# Dipole error in periodic-slab work functions: solution key

**Question.** A neutral Pt slab carries O on one face and is repeated along its normal $z$ with period $L$. Its dipole per area is $m_0$ when isolated, and its polarisability per area is $A$. Show by two methods that

1. the vacuum levels on the two sides of the isolated slab differ by $e m_0/\varepsilon_0$;
2. the periodic cell imposes a vacuum field $E_v=m/(\varepsilon_0L)$, where $m$ is the dipole per area in that cell;
3. $m=\dfrac{m_0}{1-A/(\varepsilon_0L)}$.

Then find the error in the work functions for a conducting model slab.

## Conventions and premises

SI units are used, and $e>0$. The charge density averaged over the surface plane is $\rho(z)$, with electrons and nuclei included. It vanishes outside $-a<z<a$, with $2a<L$, and

$$\int\rho\,dz=0,\qquad m=\int z\,\rho\,dz .$$

The O layer is on the left face. It is modelled as negative charge outside positive charge, so $m_0>0$ and the dipole points towards $+z$, from the O face to the clean face. The isolated slab has zero field on both sides.

Potential components that vary along the surface are taken to vanish at the neighbouring slabs. The polarisability is defined by the response to an external uniform field $E$, which is also the field in the vacuum beside the slab:

$$m=m_0+AE,\qquad A>0 .$$

Screening inside the slab is thus already contained in $A$.

## Route 1: Gauss's law and self-consistent response

**Step 1: isolated slab.** Gauss's law with zero field on the left gives

$$E_0(z)=\frac1{\varepsilon_0}\int_{-a}^{z}\rho(z')\,dz' .$$

Neutrality makes $E_0$ vanish on the right as well. Integration by parts gives

$$\phi(a)-\phi(-a)=-\int_{-a}^{a}E_0\,dz
=-\big[zE_0\big]_{-a}^{a}+\frac1{\varepsilon_0}\int_{-a}^{a}z\rho\,dz=\frac{m}{\varepsilon_0}.$$

The boundary term is zero because $E_0(\pm a)=0$. For the isolated slab $m=m_0$. An electron has energy $-e\phi$, so its vacuum level is higher on the left, the O side, by $em_0/\varepsilon_0$.

**Step 2: periodic cell.** The same charge density obeys the same Gauss's law, so the field can differ from $E_0$ by a constant:

$$E(z)=E_0(z)+E_v .$$

A periodic potential returns to its value after one period, hence

$$0=\int_{\text{cell}}E\,dz=-\frac{m}{\varepsilon_0}+E_vL
\quad\Longrightarrow\quad E_v=\frac{m}{\varepsilon_0L}.$$

This field is parallel to the dipole.

**Step 3: response.** Relative to an isolated slab with the same $\rho$, the charges feel the extra uniform field $E_v$. The response relation therefore applies with $E=E_v$:

$$m=m_0+\frac{A}{\varepsilon_0L}\,m
\quad\Longrightarrow\quad
\boxed{\,m=\frac{m_0}{1-A/(\varepsilon_0L)}\,}$$

For $0<A<\varepsilon_0L$ the denominator lies between 0 and 1, and the dipole is enhanced.

## Route 2: reciprocal-space kernel and energy minimum

**Step 1: periodic kernel.** With $G=2\pi n/L$ and the $G=0$ term of the potential set to zero, Poisson's equation gives

$$\phi(z)=\frac1{\varepsilon_0}\int\rho(z')\,g(z-z')\,dz',\qquad
g(z)=\frac1L\sum_{G\ne0}\frac{e^{iGz}}{G^2}.$$

For $|z|\le L$ the sum is

$$g(z)=\frac{L}{12}-\frac{|z|}{2}+\frac{z^2}{2L}.$$

To prove this, integrate the polynomial over $0<z<L$. Its mean is zero, and two integrations by parts give

$$\int_0^L g(z)\cos(Gz)\,dz=\frac{g'(L)-g'(0^+)}{G^2}-\frac{1}{G^2}\int_0^L g''(z)\cos(Gz)\,dz=\frac1{G^2}.$$

Here $g'(L)=\frac12$, $g'(0^+)=-\frac12$, and the last integral vanishes because $g''=1/L$ is constant. The sine coefficients vanish because $g(L-z)=g(z)$. These are the coefficients of the series.

**Step 2: vacuum potentials.** The isolated slab corresponds to the kernel $-|z|/2$, the limit of $g$ for $L\to\infty$ after removal of its constant. Outside the slab this kernel gives

$$\phi=\pm\frac{m}{2\varepsilon_0},$$

with the upper sign on the right. The difference is again $m/\varepsilon_0$, which is $m_0/\varepsilon_0$ for the isolated slab.

In the periodic cell, to the right of the slab, neutrality removes the terms that contain the total charge. With $Q=\int z^2\rho\,dz$,

$$\phi(z)=\frac1{\varepsilon_0}\left(\frac m2-\frac{mz}{L}+\frac{Q}{2L}\right),\qquad
-\frac{d\phi}{dz}=\frac{m}{\varepsilon_0L}.$$

This is the vacuum field $E_v$.

**Step 3: electrostatic energy.** Per area and per cell, the electrostatic energy of the averaged charge is

$$U_L=\frac1{2\varepsilon_0}\iint\rho(z)\rho(z')\,g(z-z')\,dz\,dz'.$$

The constant in $g$ contributes nothing for a neutral slab. The term $-|z-z'|/2$ gives the isolated-slab energy $U_\infty$. For the quadratic term,

$$\iint\rho(z)\rho(z')(z-z')^2\,dz\,dz'=-2m^2 ,$$

because the squares multiply a zero total charge and the cross term gives $-2m\cdot m$. Hence

$$U_L=U_\infty-\frac{m^2}{2\varepsilon_0L}.$$

**Step 4: minimum.** Let $F(m)$ be the lowest total energy per area of the isolated slab among states of dipole $m$. To second order about its minimum,

$$F(m)=F(m_0)+\frac{(m-m_0)^2}{2A}.$$

The coefficient follows from the definition of $A$: in an external field $E$ the energy is $F(m)-mE$, and its minimum is at $m=m_0+AE$.

All energy terms other than the averaged electrostatic term are taken to be the same functional of the slab's state in both geometries. The extra term in $U_L$ depends on the state through $m$ alone, so minimisation at fixed $m$ may be done first. What remains is

$$F_L(m)=F(m_0)+\frac{(m-m_0)^2}{2A}-\frac{m^2}{2\varepsilon_0L}.$$

Setting the derivative to zero gives

$$\frac{m-m_0}{A}=\frac{m}{\varepsilon_0L}
\quad\Longrightarrow\quad
\boxed{\,m=\frac{m_0}{1-A/(\varepsilon_0L)}\,}$$

The second derivative is $1/A-1/(\varepsilon_0L)$. It is positive, and the stationary point is a minimum, when $A<\varepsilon_0L$.

## Check on a solvable slab

Take a uniform slab of thickness $d$ with polarisation $P=P_0+\varepsilon_0\chi E_{\rm in}$, where $P_0$ is fixed and $\chi>0$. In isolation $E_{\rm in}=-P/\varepsilon_0$, so

$$m_0=\frac{dP_0}{1+\chi}.$$

An external field $E$ gives $\varepsilon_0E_{\rm in}+P=\varepsilon_0E$, and therefore

$$A=\frac{\varepsilon_0d\,\chi}{1+\chi}.$$

In the periodic cell the two conditions are

$$\varepsilon_0E_{\rm in}+P=\varepsilon_0E_v,\qquad dE_{\rm in}+(L-d)E_v=0 .$$

They give $E_{\rm in}=-P(L-d)/(\varepsilon_0L)$, and the constitutive relation then yields

$$m=dP=\frac{dP_0}{1+\chi(1-d/L)} .$$

Insertion of $m_0$ and $A$ into the boxed formula gives the same expression.

## Work functions of the model slab

**Model.** The slab is a perfect conductor whose faces are a distance $d$ apart. Each face has a thin, fixed surface dipole layer. A field $E_v$ induces charges $\pm\varepsilon_0E_v$ per area on the faces, so

$$A=\varepsilon_0d,\qquad m=\frac{L}{L-d}\,m_0,\qquad E_v=\frac{m_0}{\varepsilon_0(L-d)} .$$

The assumed inputs are $d=$ 10 Å, $L=$ 25 Å and $m_0=$ 0.005 $e$/Å. The clean face is assigned the compiled work function of Pt(111), $W_c=$ 5.91 eV (Tran 2019). The results below are those of this model.

**Correct values.** The isolated slab has a vacuum-level difference

$$\Delta=\frac{em_0}{\varepsilon_0}=\text{0.905 eV}.$$

The O-covered face therefore has the work function $W_{\rm O}=W_c+\Delta=$ 6.81 eV.

**Uncorrected cell.** The dipole is enhanced by the factor 1.67, and the vacuum field is 0.0603 V/Å. Using the enhanced dipole in the isolated-slab formula would give a difference of 1.51 eV instead of $\Delta$.

The potential drop across the vacuum gap of width $L-d$ is

$$E_v(L-d)=\frac{m_0}{\varepsilon_0}.$$

The electron's potential energy thus rises by $\Delta$ from the clean face to the next O-covered face. At the middle of the gap it has risen by $\Delta/2$. A single vacuum level read there gives

$$W_{\rm mid}=W_c+\frac{\Delta}{2}=\text{6.36 eV}$$

for both faces. This is too high for the clean face and too low for the O-covered face, by 0.452 eV in each case.

**Effect of cell height.** With $d$ and $m_0$ unchanged, two further assumed heights give:

| $L$ (Å) | $m/m_0$ | $E_v$ (V/Å) | $em/\varepsilon_0$ (eV) |
|---|---|---|---|
| 25 | 1.67 | 0.0603 | 1.51 |
| 50 | 1.25 | 0.0226 | 1.13 |
| 100 | 1.11 | 0.0101 | 1.01 |

The dipole tends to $m_0$ and the field to zero as $L$ grows. The mid-gap error stays at $\Delta/2$, since the drop across the gap does not contain $L$.

Does a taller cell remove the error? The plot shows, against $L$ at fixed $d=$ 10 Å and $m_0=$ 0.005 $e$/Å, the error $e(m-m_0)/\varepsilon_0$ made by using the enhanced dipole in the isolated-slab formula, and the size of the error in either work function when the vacuum level is read at mid-gap. The first falls from 0.905 eV at the left edge to 0.101 eV at the right edge, while the second stays at 0.452 eV.

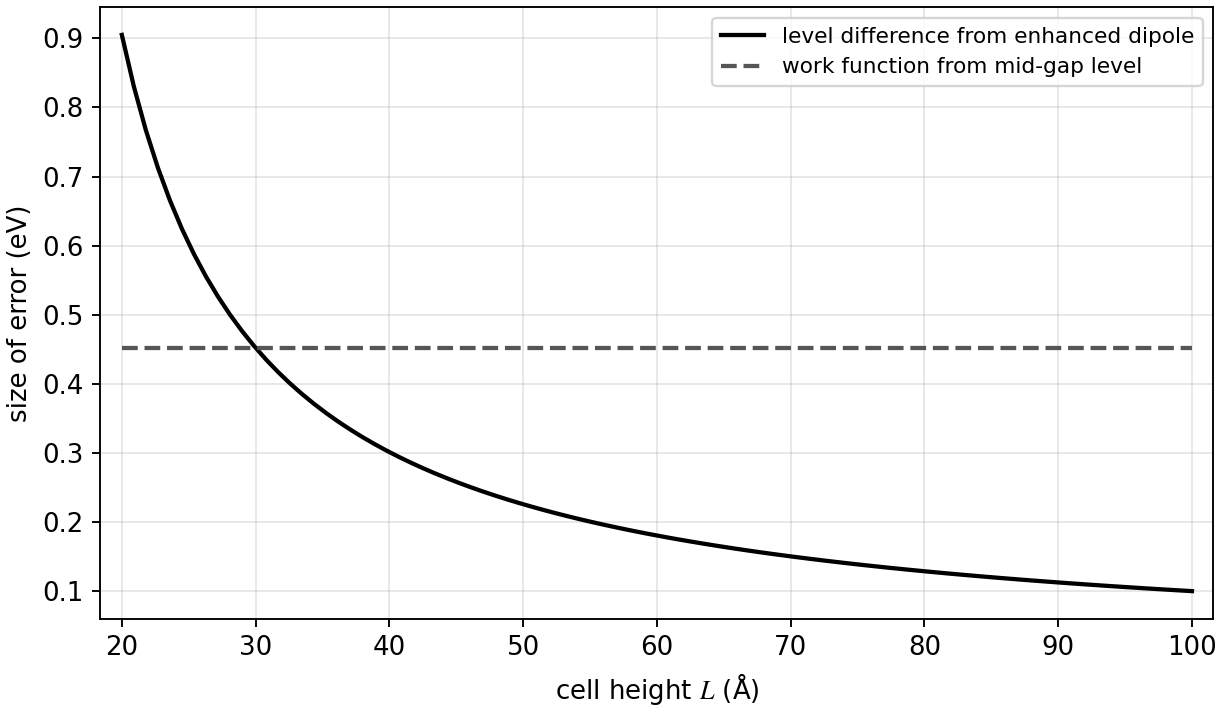

**Removing the error.** Place a sheet of dipole density $-m$ in the vacuum gap and update it with the slab's dipole. The total dipole of the cell is then zero, so Step 2 of Route 1 gives $E_v=0$, and the response relation gives $m=m_0$. The vacuum potential is flat on each side of the sheet, and the two levels yield $W_c$ and $W_{\rm O}$.

Alternatively, $m_0$ follows from uncorrected dipoles $m_1$ and $m_2$ at two heights $L_1$ and $L_2$. The boxed formula gives $L/m=(L-A/\varepsilon_0)/m_0$, and subtraction eliminates $A$:

$$m_0=\frac{L_2-L_1}{L_2/m_2-L_1/m_1}.$$

## What each route assumes

**Both routes** assume a neutral slab, charge confined within one cell, a periodic potential, and no laterally varying potential at the neighbouring slabs. Both use the same $A$: if the nuclei are held fixed in the periodic calculation, $A$ is the polarisability with fixed nuclei; if they relax, it includes their displacement.

**Route 1** assumes that the dipole responds linearly to the vacuum field. It uses force and field relations and needs no energy functional. The algebraic solution requires $A\ne\varepsilon_0L$.

**Route 2** assumes that the state minimises a total energy, that this energy is quadratic in $m-m_0$, and that its other terms are unchanged by the periodic repetition. The minimum requires $A<\varepsilon_0L$. The conducting model meets this condition because $A/(\varepsilon_0L)=d/L<1$.